FOWLER STEP-PROFILE APPROXIMATION AND THE LONG-RANGE TAIL CORRECTION

The surface tension γ and surface energy u_s of a planar liquid–vapour interface follow from a pair potential u(r), once the density profile is replaced by a step. The same calculation gives the part of γ that comes from pairs farther apart than a cutoff r_c.

1. Premises and conventions

• One-site classical molecules interact through a sum of pair potentials u(r), with u′ = du/dr.
• A liquid slab of thickness L and a vapour layer fill a periodic box of cross-section A. The normal is z, and there are two interfaces. Both layer thicknesses go to infinity at the end.
• γ is the free energy per added area at fixed N, V and T, so dF = 2γ dA.
• The pair density ρ₂(r₁,r₂) is normalised so that its double integral is N(N−1).
• Step profile: ρ(z) = ρ_l in the liquid and ρ_v in the vapour, with Δρ = ρ_l − ρ_v.
• Pair density: ρ₂ = ρ(z₁) ρ(z₂) g(r), where r = |r₂ − r₁|.
• This form is used in two cases. In case A, ρ_v = 0, ρ_l = ρ, and g is the pair distribution function of the bulk liquid. In case B, ρ_v is arbitrary, but only pairs with r > r_c are considered, and g = 1 for them.
• The integrals of r⁴|u′|g and r³|u|g converge.

2. Surface tension from a strain at constant volume

Stretch x and y by the factor √(1+t) and multiply z by 1/(1+t). The area becomes A(1+t) and the volume stays fixed. A pair with separation (x, y, z) then has

  r(t)² = (1+t)(x² + y²) + z²/(1+t)².

Differentiating at t = 0 gives

  dr/dt = (x² + y² − 2z²)/(2r) = (r² − 3z²)/(2r).

The map has unit Jacobian, and the momentum part of the partition function depends on N and T alone. Hence dF/dt is the canonical average of dU/dt, that is, of the sum of u′(r) dr/dt over pairs. With dA/dt = A, and with a factor ½ because ρ₂ counts each pair twice,

  2γA = ½ ∫d³r₁ ∫d³r₂ ρ₂ u′(r) (r² − 3z²)/(2r).

Dividing by A leaves

  2γ = ¼ ∫dz₁ ∫d³r ρ₂ u′(r) (r² − 3z²)/r.   (1)

Here z₁ runs over one period, and r over all separations, with the profile repeated periodically.

3. Inserting the step profile

For a fixed separation, the z₁ integral in (1) acts on the densities alone:

  S(z) = ∫dz₁ ρ(z₁) ρ(z₁+z).

Write the product as ab = ½(a² + b²) − ½(a − b)². The squares integrate to S₀ = ∫ρ² dz₁, whatever z is. The difference a − b equals ±Δρ where one interface lies between the two points, and this happens over a length |z| for each of the two interfaces. Therefore

  S(z) = S₀ − |z| (Δρ)²,   (2)

provided |z| is smaller than both layer thicknesses.

For larger |z| the length on which a and b differ is at most 2|z|, so S₀ − S(z) lies between 0 and |z|(Δρ)². The error made by using (2) everywhere in (1) is then bounded by a constant times the integral of r⁴|u′|g from the smaller thickness to infinity. It vanishes as the layers grow, because that integral converges.

4. The angular integral and γ

Put z = rw, with w the cosine of the polar angle. The S₀ term vanishes, since

  ∫₋₁¹ (1 − 3w²) dw = 0.

This is the isotropic bulk contribution. The |z| term needs

  2π ∫₋₁¹ (3w² − 1)|w| dw = 4π(3/4 − 1/2) = π.

In (1) the volume element gives r², the factor (r² − 3z²)/r gives r, and |z| gives another r. So

  2γ = (π/4)(Δρ)² ∫ r⁴ u′(r) g(r) dr.

In case A the integral runs over all r and Δρ = ρ:

  γ = (π/8) ρ² ∫₀^∞ r⁴ u′(r) g(r) dr.   (3)

5. Surface energy

The surface energy u_s is the excess energy per area over a bulk liquid with the same number of molecules. In case A the step profile has no excess molecules when the dividing surface lies at the step. The kinetic energy per molecule is the same everywhere at fixed T, so the excess is purely potential.

The potential energy per cross-section is ½ ∫d³r u g S(z). The term with S₀ = ρ²L is the energy of bulk liquid of thickness L. What remains belongs to two interfaces:

  2u_s = −½ ρ² ∫d³r u(r) g(r) |z|.

With 2π ∫₋₁¹ |w| dw = 2π this becomes

  u_s = −(π/2) ρ² ∫₀^∞ r³ u(r) g(r) dr.   (4)

The bound of section 3 applies again, now with r³|u|g.

Equations (3) and (4) are linked by partial integration. If r⁴ug vanishes at both limits,

  γ = u_s − (π/8) ρ² ∫₀^∞ r⁴ u(r) g′(r) dr.   (5)

The two quantities therefore differ through the structure of g.

6. The tail beyond a cutoff

Now take case B, with u = −C₆/r⁶ for r > r_c. Then u′ = 6C₆/r⁷. Section 4 holds with the radial integral restricted to r > r_c and g = 1:

  γ_tail = (π/8)(Δρ)² ∫_{r_c}^∞ 6C₆ r⁻³ dr.

The integral equals 3C₆/r_c², so

  γ_tail = 3π C₆ (Δρ)²/(8 r_c²).   (6)

For C₆ > 0 the tail raises the surface tension.

Which truncation does (6) repair? Compare potentials at the same profile and the same g, with g = 1 from r_c outwards.

• Truncated and shifted: u(r) − u(r_c) inside, zero outside. The derivative inside is unchanged and there is no jump at r_c. The missing part of γ is (6).

• Truncated without a shift: u(r) inside, zero outside. The potential jumps by −u(r_c) = C₆/r_c⁶ at the cutoff, so its derivative contains (C₆/r_c⁶) δ(r − r_c). If this impulse is included in γ, it already supplies πC₆(Δρ)²/(8r_c²). The missing part is then

  3πC₆(Δρ)²/(8r_c²) − πC₆(Δρ)²/(8r_c²) = πC₆(Δρ)²/(4r_c²).   (7)

If the impulse is left out of the evaluation of γ, the missing part is again (6).

7. Numerical illustration: a model of liquid methane at its triple point

Each methane molecule is represented by one site with the Lennard-Jones potential

  u(r) = 4ε[(σ/r)¹² − (σ/r)⁶],  so C₆ = 4εσ⁶.

All parameters are assumed, and the results belong to the model:

  ε/k_B = 150 K
  σ = 0.37 nm
  ρ_l = 17 nm⁻³
  ρ_v = 0
  r_c = 1 nm

For g, assume g = 0 when r < σ and g = 1 when r > σ. Temperature enters (3) and (4) through ρ and g, which are both fixed here by assumption.

The radial integral in (3) is

  ∫_σ^∞ r⁴u′ dr = 4εσ⁴(−3/2 + 3) = 6εσ⁴,

and the one in (4) is

  ∫_σ^∞ r³u dr = 4εσ⁴(1/8 − 1/2) = −(3/2)εσ⁴.

Both routes give the same value:

  γ = u_s = (3π/4) ρ² ε σ⁴ = 26.4 mJ/m².

This agrees with (5): g′ is concentrated at r = σ, where u = 0.

The dispersion coefficient is C₆ = 1.33 × 10⁻⁴ eV nm⁶, and (6) gives

  γ_tail = 7.24 mJ/m²,

which is 27.4 % of γ.

The repulsive r⁻¹² term also reaches beyond r_c. Its contribution there is

  γ_rep = −(3π/4) ρ² ε σ¹²/r_c⁸ = −0.00928 mJ/m².

Pairs with σ < r < r_c therefore contribute

  γ − γ_tail − γ_rep = 19.2 mJ/m².

Adding γ_tail from (6) to this contribution restores γ up to the small repulsive term γ_rep. The plot shows the contribution of the pairs inside the cutoff, without and with γ_tail, as r_c varies at fixed ε/k_B = 150 K, σ = 0.37 nm, ρ_l = 17 nm⁻³ and ρ_v = 0. The uncorrected value approaches the full γ only slowly, whereas the corrected one lies close to it except at the shortest cutoffs, where the neglected repulsion makes it too high.

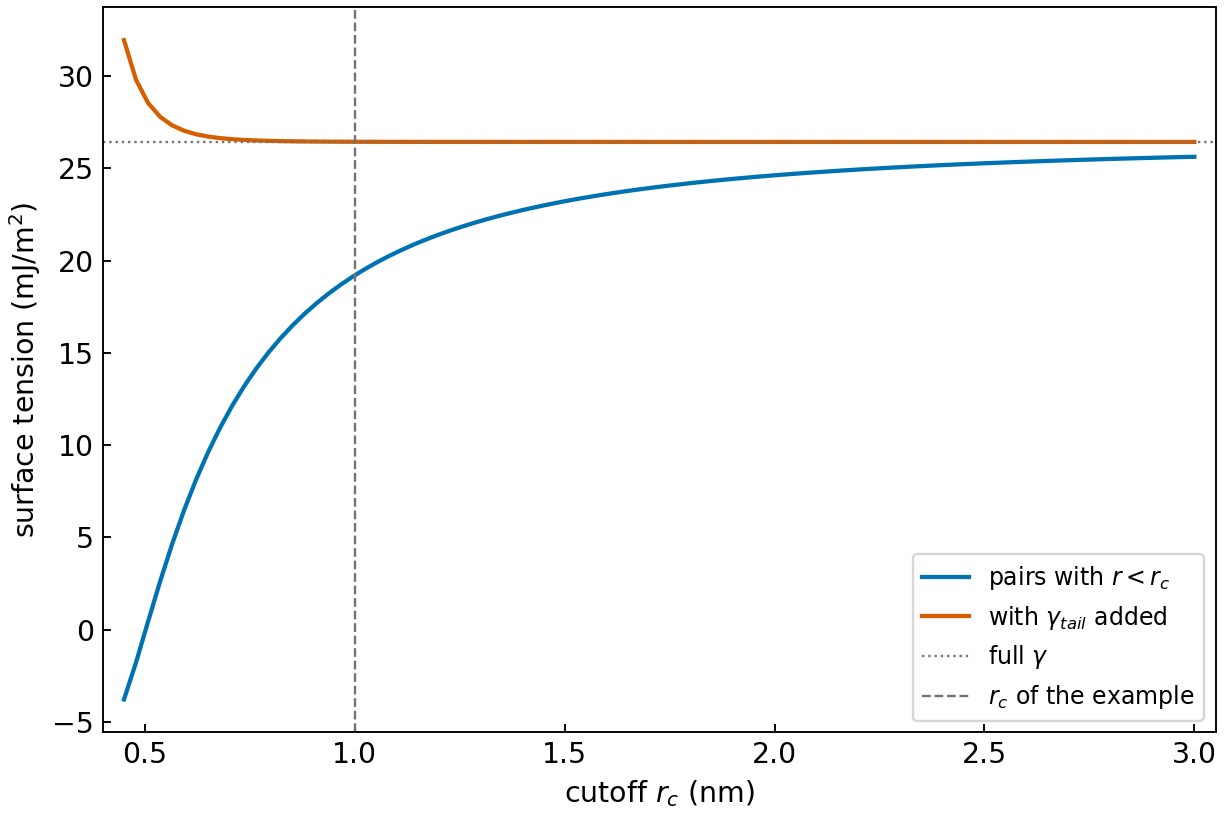

For the potential truncated without a shift, with the impulse at r_c included in γ, the dispersion correction from (7) is 4.82 mJ/m² instead of the value from (6).